\appendix
\section{Density profile and the geometric plasma series resonance}

A plasma slab of thickness $d$, in series with vacuum sheaths of total thickness $s$, has the geometric resonance frequency
\begin{equation}
\omega_0=\omega_{\mathrm{pe}}\sqrt{\frac{s}{s+d}}
\label{eq:psr-uniform}
\end{equation}
if the electron density is uniform across the slab. This appendix replaces the uniform density by a profile $n(x)$, derives the leading change of the resonance frequency, and evaluates it for a model nitrogen discharge driven at 60~MHz.

\subsection{Where uniformity enters}

The model is one-dimensional and electrostatic. Electrons are cold, collisionless and at rest before the perturbation. Ions are immobile and neutralise the electrons locally. The sheath edges are fixed, and the sheaths have relative permittivity 1. Fields vary as $\exp(-i\omega t)$, and $e>0$ is the elementary charge.

The linear momentum equation $-i\omega m_e v=-eE$ gives the electron current density $-env=ie^2nE/(m_e\omega)$. Adding the displacement current gives the total current density
\begin{equation}
J=-i\omega\varepsilon_0\,\varepsilon(x)\,E(x),\qquad
\varepsilon(x)=1-\frac{e^2n(x)}{\varepsilon_0m_e\omega^2}.
\end{equation}
In one dimension charge conservation and Gauss's law make $J$ independent of $x$. The series resonance is the free oscillation with zero voltage between the electrodes, $\int E\,dx=0$, so that
\begin{equation}
s+\int_{\mathrm{plasma}}\frac{dx}{\varepsilon(x)}=0 .
\label{eq:psr-series}
\end{equation}
Uniformity enters here: it replaces the integral by $d/\varepsilon$. Then $\varepsilon=-d/s$, which is Eq.~(\ref{eq:psr-uniform}).

For a general profile, let $\langle\cdot\rangle$ denote the average over the plasma thickness, let $\bar n=\langle n\rangle$, and define
\begin{equation}
g(x)=\frac{n(x)}{\bar n},\qquad
\bar\omega_{\mathrm{p}}^2=\frac{e^2\bar n}{\varepsilon_0m_e},\qquad
u=\frac{\omega^2}{\bar\omega_{\mathrm{p}}^2}.
\end{equation}
Since $1/\varepsilon=-u/(g-u)$, Eq.~(\ref{eq:psr-series}) becomes
\begin{equation}
u\left\langle\frac{1}{g-u}\right\rangle=\frac{s}{d}.
\label{eq:psr-general}
\end{equation}
From here on, $\omega_0$ denotes Eq.~(\ref{eq:psr-uniform}) evaluated with the mean density, and $u_0=s/(s+d)$ is the corresponding value of $u$. The profile is assumed to satisfy $g(x)>u_0$ throughout the plasma, so the local plasma frequency is everywhere above $\omega_0$.

\subsection{Sign and size of the shift}

The sign follows without an expansion. For $0<u<g_{\min}$ the left side of Eq.~(\ref{eq:psr-general}) increases with $u$, because its derivative is $\langle g/(g-u)^2\rangle>0$. It vanishes at $u=0$. At $u=u_0$, convexity of $1/(g-u)$ in $g$ and Jensen's inequality give
\begin{equation}
u_0\left\langle\frac{1}{g-u_0}\right\rangle\ge\frac{u_0}{1-u_0}=\frac{s}{d}.
\end{equation}
The root below $g_{\min}$ therefore satisfies $u\le u_0$. At fixed mean density, a non-uniform profile lowers this resonance.

For the size, write $g=1+\eta$ with $\langle\eta\rangle=0$ and $\sigma^2=\langle\eta^2\rangle$. For $|\eta|<1-u$ the geometric series gives
\begin{equation}
\left\langle\frac{1}{g-u}\right\rangle
=\frac{1}{1-u}+\frac{\sigma^2}{(1-u)^3}+O(\eta^3).
\end{equation}
The first-order term has vanished because the reference density is the mean. Setting $u=u_0+u_2$, with $u_2$ of second order in $\eta$, gives
\begin{equation}
\frac{u_2}{(1-u_0)^2}+\frac{u_0\sigma^2}{(1-u_0)^3}=0,
\qquad
u_2=-u_0\sigma^2\,\frac{s+d}{d}.
\end{equation}
Taking the square root of $u$ gives the corrected resonance,
\begin{equation}
\omega\simeq\omega_0\left[1-\frac{\sigma^2}{2}\,\frac{s+d}{d}\right].
\label{eq:psr-corrected}
\end{equation}
To this order the profile enters through its relative variance alone. For $s\ll d$ the relative shift tends to $-\sigma^2/2$. In that limit $u\ll1$, and each layer acts as an inductance proportional to $1/n$. A layer with density below the mean then adds more inductance than an equally thick layer, equally far above the mean, removes.

A two-layer plasma checks the coefficient. Let half the thickness have density $\bar n(1+\delta)$ and the other half $\bar n(1-\delta)$, so that $\sigma^2=\delta^2$. With $r=s/d$, Eq.~(\ref{eq:psr-general}) is a quadratic equation whose lower root is
\begin{equation}
u=\frac{1+2r-\sqrt{1+4r(1+r)\delta^2}}{2(1+r)}
=\frac{r}{1+r}-r\delta^2+O(\delta^4).
\end{equation}
The second term equals $-u_0\sigma^2(s+d)/d$, as required.

\subsection{Size in the nitrogen discharge}

The model discharge has an assumed mean electron density of 10¹⁶~m$^{-3}$, an assumed plasma thickness $d=$ 20~mm and an assumed total sheath thickness $s=$ 2~mm. Its profile is parabolic,
\begin{equation}
n(x)=n_{\mathrm c}(1-b\xi^2),\qquad \xi=\frac{2x}{d},\qquad -1\le\xi\le1,
\end{equation}
where $x$ is measured from the midplane and $b=$ 0.5 is assumed. The averages $\langle\xi^2\rangle=1/3$ and $\langle\xi^4\rangle=1/5$ give
\begin{equation}
\frac{\bar n}{n_{\mathrm c}}=1-\frac b3\equiv m,
\qquad
\sigma^2=\frac{4b^2}{45m^2}.
\end{equation}
Here $\sigma^2=$ 0.0320. The smallest value of $g$, reached at the plasma edge, is 0.600, above $u_0=$ 0.0909, so the assumed ordering holds.

The parabolic profile also allows the integral in Eq.~(\ref{eq:psr-general}) to be done in closed form:
\begin{equation}
\frac{mu}{\sqrt{b(1-mu)}}\,
\mathrm{artanh}\sqrt{\frac{b}{1-mu}}=\frac sd .
\label{eq:psr-parabola}
\end{equation}
Its numerical root includes all orders in $\eta$. The three results, with frequencies $f=\omega/2\pi$, are as follows.

\begin{center}
\begin{tabular}{lccc}
\hline
Model & $f$ (MHz) & Shift (\%) & $f/f_{\mathrm{drive}}$ \\
\hline
Uniform, Eq.~(\ref{eq:psr-uniform}) & 270.7 & 0 & 4.51 \\
Leading correction, Eq.~(\ref{eq:psr-corrected}) & 266.0 & $-$1.76 & 4.43 \\
Full profile, Eq.~(\ref{eq:psr-parabola}) & 265.0 & $-$2.10 & 4.42 \\
\hline
\end{tabular}
\end{center}

The leading correction is 4.76~MHz, or 0.079 of the drive frequency. It supplies 83.6~\% of the full shift; the remainder comes from higher orders in $\eta$. In this model the correction changes the nearest integer multiple of the drive frequency from the fifth to the fourth.

The leading correction follows the full result closely while the profile is nearly flat, but increasingly underestimates the lowering of the resonance as $b$ grows. The figure shows the three resonance frequencies against $b$, with the mean density held at 10¹⁶~m$^{-3}$, $d=$ 20~mm and $s=$ 2~mm; the vertical line marks the model discharge, $b=$ 0.5.

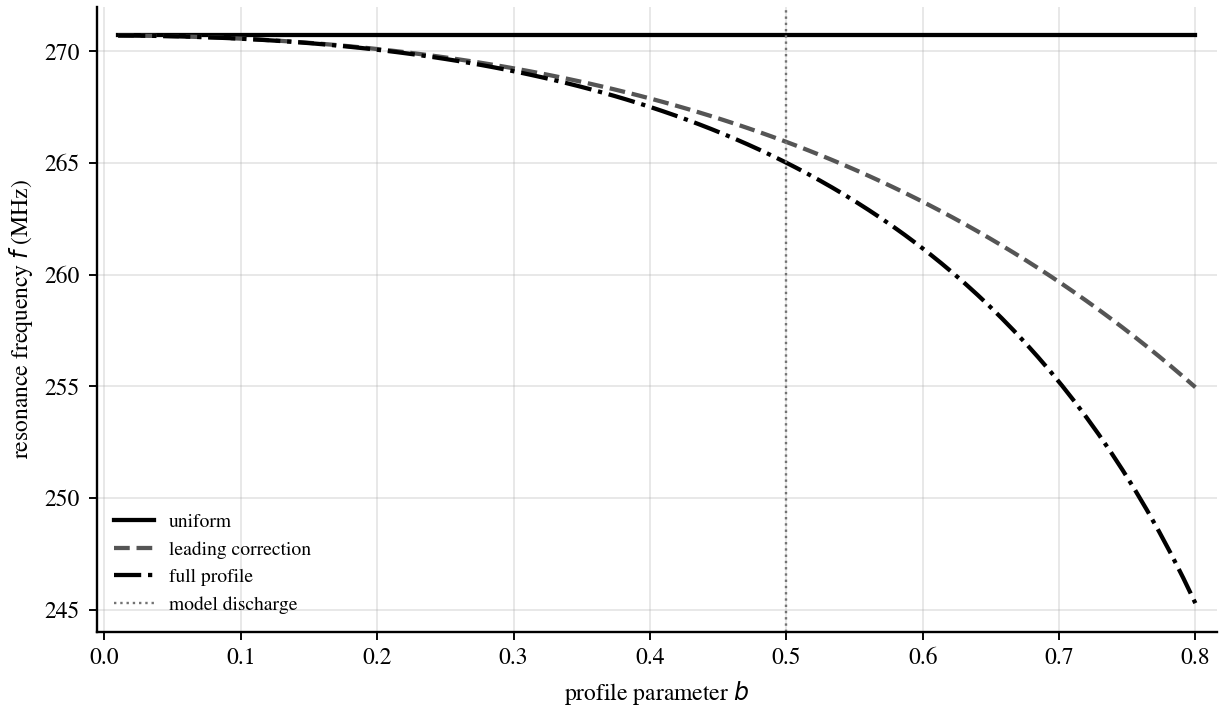

The choice of reference density matters at first order. If the central density $n_{\mathrm c}$ replaces $\bar n$ in Eq.~(\ref{eq:psr-uniform}), the predicted frequency is multiplied by $m^{-1/2}=1+b/6+O(b^2)$. For the assumed profile this raises it by 9.54~\%, which exceeds the full shift in the table.

Ion motion, neglected so far, makes the resonance depend on the ion mass. For cold, singly charged N$_2^+$ ions of mass $M=$ 28~amu with the same density profile, the plasma term in $\varepsilon$ is multiplied by $1+m_e/M$. With the sheaths still treated as vacuum, every resonance frequency is multiplied by $(1+m_e/M)^{1/2}$. The resulting relative increase, $m_e/(2M)=$ 9.8 × 10⁻⁶ to first order, is less than one thousandth of the leading profile correction.

Inverting Eq.~(\ref{eq:psr-corrected}) gives the mean density corresponding to a known resonance frequency:
\begin{equation}
\bar n\simeq\frac{\varepsilon_0m_e\omega^2}{e^2}\,\frac{s+d}{s}
\left[1+\sigma^2\frac{s+d}{d}\right].
\end{equation}
The uniform formula omits the bracket and so underestimates the mean density. For the model discharge the bracket adds 3.52~\% to the uniform estimate.